\textbf{Student:} Here is my wrong attempt at the Cs $6s$--$6p_{1/2}$ weak matrix element $M$. In atomic units, with Fermi constant $G_F$, fine-structure constant $\alpha$ and weak charge $Q_W$, the Pauli limit for a point nucleus is
\begin{equation}
H=\frac{G_FQ_W\alpha}{4\sqrt2}\,\{\boldsymbol\sigma\cdot\mathbf p,\delta(\mathbf r)\}.
\end{equation}
Near the origin the states are $a_s\chi/\sqrt{4\pi}$ and $-a_p\,\boldsymbol\sigma\cdot\mathbf r\,\chi/\sqrt{4\pi}$, with $\chi$ a constant unit spinor. Since $(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\mathbf r)\chi=-3i\chi$,
\begin{equation}
|M|=\tfrac34Ka_sa_p,\qquad K=\frac{G_F|Q_W|\alpha}{4\sqrt2\,\pi}.
\end{equation}
I insert the hydrogenic coefficients
\begin{equation}\label{faulty}
a_s=\frac{2Z^{3/2}}{n^{3/2}},\qquad a_p=\frac{2Z^{5/2}}{3n^{3/2}}\sqrt{1-n^{-2}}
\end{equation}
and obtain
\begin{equation}
|M|_{\mathrm{wrong}}=K\,\frac{Z^4}{n^3}\sqrt{1-n^{-2}}.
\end{equation}
Taking $Q_W=-N$, with neutron number $N\propto Z$, this grows as $Z^5$.

\textbf{Lecturer:} For $Z=55$ and $n=6$ your orbitals are bound by $Z^2/(2n^2)$, or 1143 eV. Outside the core of a neutral atom the valence electron sees unit charge, so $E=-1/(2\nu^2)$, where we take the quantum defect $n-\nu$ as constant. Model caesium with assumed $\nu_s=1.9$ and $\nu_p=2.4$: the $6s$ binding energy is 3.77 eV. That mismatch is the symptom, and Eq.~(\ref{faulty}) is the faulty line.

\textbf{Student:} But the delta function probes the nucleus, where nothing screens $Z$!

\textbf{Lecturer:} That fixes the shape there; normalization involves the whole orbit. Take $u$, the radial function times $r$, in the semiclassical form $Ck^{-1/2}\sin(\int k\,dr+\phi)$, with local momentum $k$. Normalization gives $C^2\int dr/k=2$. Differentiating the quantization rule $\int k\,dr=\pi(n+\mathrm{const})$ gives $\int dr/k=\pi\,dn/dE$. Hence
\begin{equation}
C^2=\frac2\pi\frac{dE}{dn}=\frac{2}{\pi\nu^3}.
\end{equation}
Assume that $Z/r$ dominates both screening and energy out to $x=\sqrt{8Zr}\gg1$. The regular inner solution with angular momentum $l$ and this amplitude is the Bessel form $u=\sqrt{2r/\nu^3}\,J_{2l+1}(x)$. Its small-$r$ limit gives the Fermi--Segr\`e coefficients
\begin{equation}
a_s=\frac{2Z^{1/2}}{\nu_s^{3/2}},\qquad a_p=\frac{2Z^{3/2}}{3\nu_p^{3/2}}.
\end{equation}
Their product scales as $Z^2$. Your extra $Z^2$ came from the level spacing of a one-electron ion, $dE/dn=Z^2/n^3$.

\textbf{Student:} Yet $Z\alpha=0.40$. What about relativity?

\textbf{Lecturer:} Use the Dirac operator $G_FQ_W\gamma_5\rho/(2\sqrt2)$, with the unit-normalized density $\rho$ on a shell of radius $r_N$, and keep the point-Coulomb potential. Put $\gamma=\sqrt{1-Z^2\alpha^2}$, with $\kappa=-1$ for $s$ and $+1$ for $p_{1/2}$. The zero-energy large and small components with the same outer amplitude are
\begin{equation}
u=\frac{(\kappa-r\partial_r)J_{2\gamma}(x)}{\sqrt{Z\nu^3}},\qquad v=\frac{Z\alpha\,J_{2\gamma}(x)}{\sqrt{Z\nu^3}}.
\end{equation}
Then $|M|=G_F|Q_W|\,|u_sv_p-v_su_p|/(8\sqrt2\,\pi r_N^2)$, evaluated at $r_N$. To lowest order in $Zr_N$, with $r_N$ in Bohr radii,
\begin{equation}
|M|=\frac{G_F|Q_W|\alpha Z^2R}{4\sqrt2\,\pi(\nu_s\nu_p)^{3/2}},\qquad R=\frac{4(2Zr_N)^{2\gamma-2}}{\Gamma(2\gamma+1)^2}.
\end{equation}
At fixed $\nu_s$, $\nu_p$ and $N/Z$, this is the Bouchiat $Z^3R$ law.

\textbf{Student:} Doesn't my $n^3$ in the denominator compensate?

\textbf{Lecturer:} Partly. For $N=78$ and an assumed $r_N$ of 6 fm, the model gives $R=2.82$ and $|M|/G_F=28.0$ in atomic units. Your result, multiplied by the same $R$, gives 3771. It is too large by the factor
\begin{equation}
\frac{R\,|M|_{\mathrm{wrong}}}{|M|}=Z^2\,\frac{(\nu_s\nu_p)^{3/2}}{n^3}\sqrt{1-n^{-2}}=134.
\end{equation}

The gap between your hydrogenic curves and the neutral-atom ones widens as $Z^2$ in this plot of $|M|/G_F$ against $Z$, with $n=6$, $\nu_s=1.9$, $\nu_p=2.4$, $N/Z=1.42$ and $r_N=6$ fm held fixed. Without $R$, the two results are straight lines on the logarithmic axes, with slopes 5 and 3. Relativity bends both upward by the same factor, so it leaves your error at caesium, a factor of 134, unchanged.

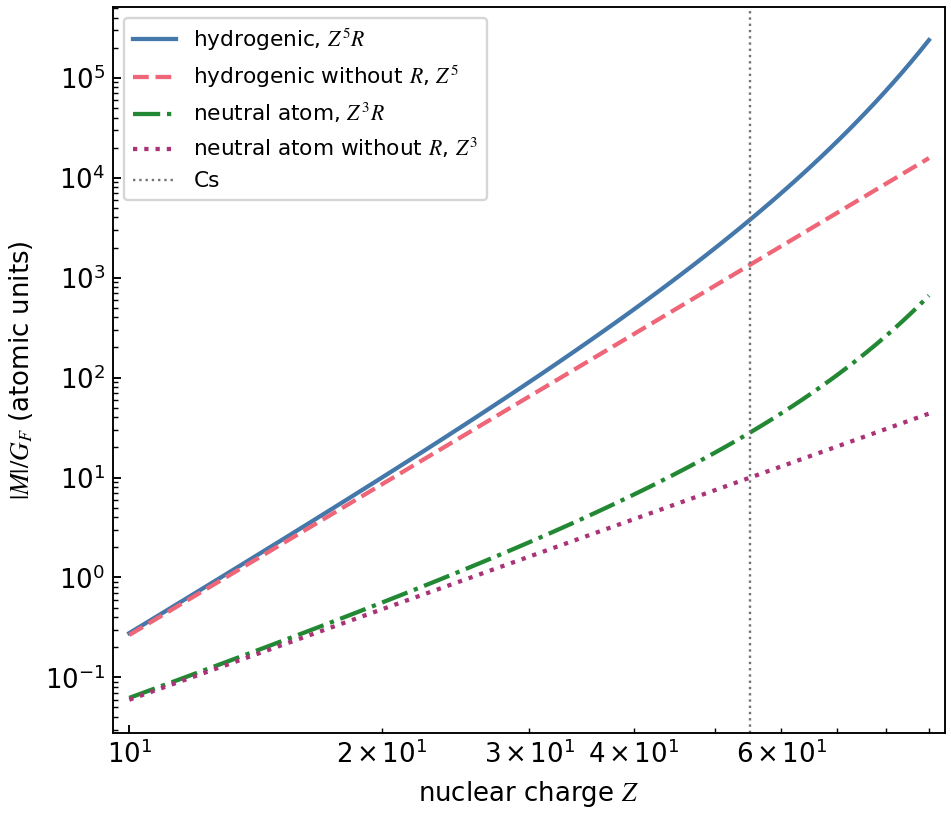

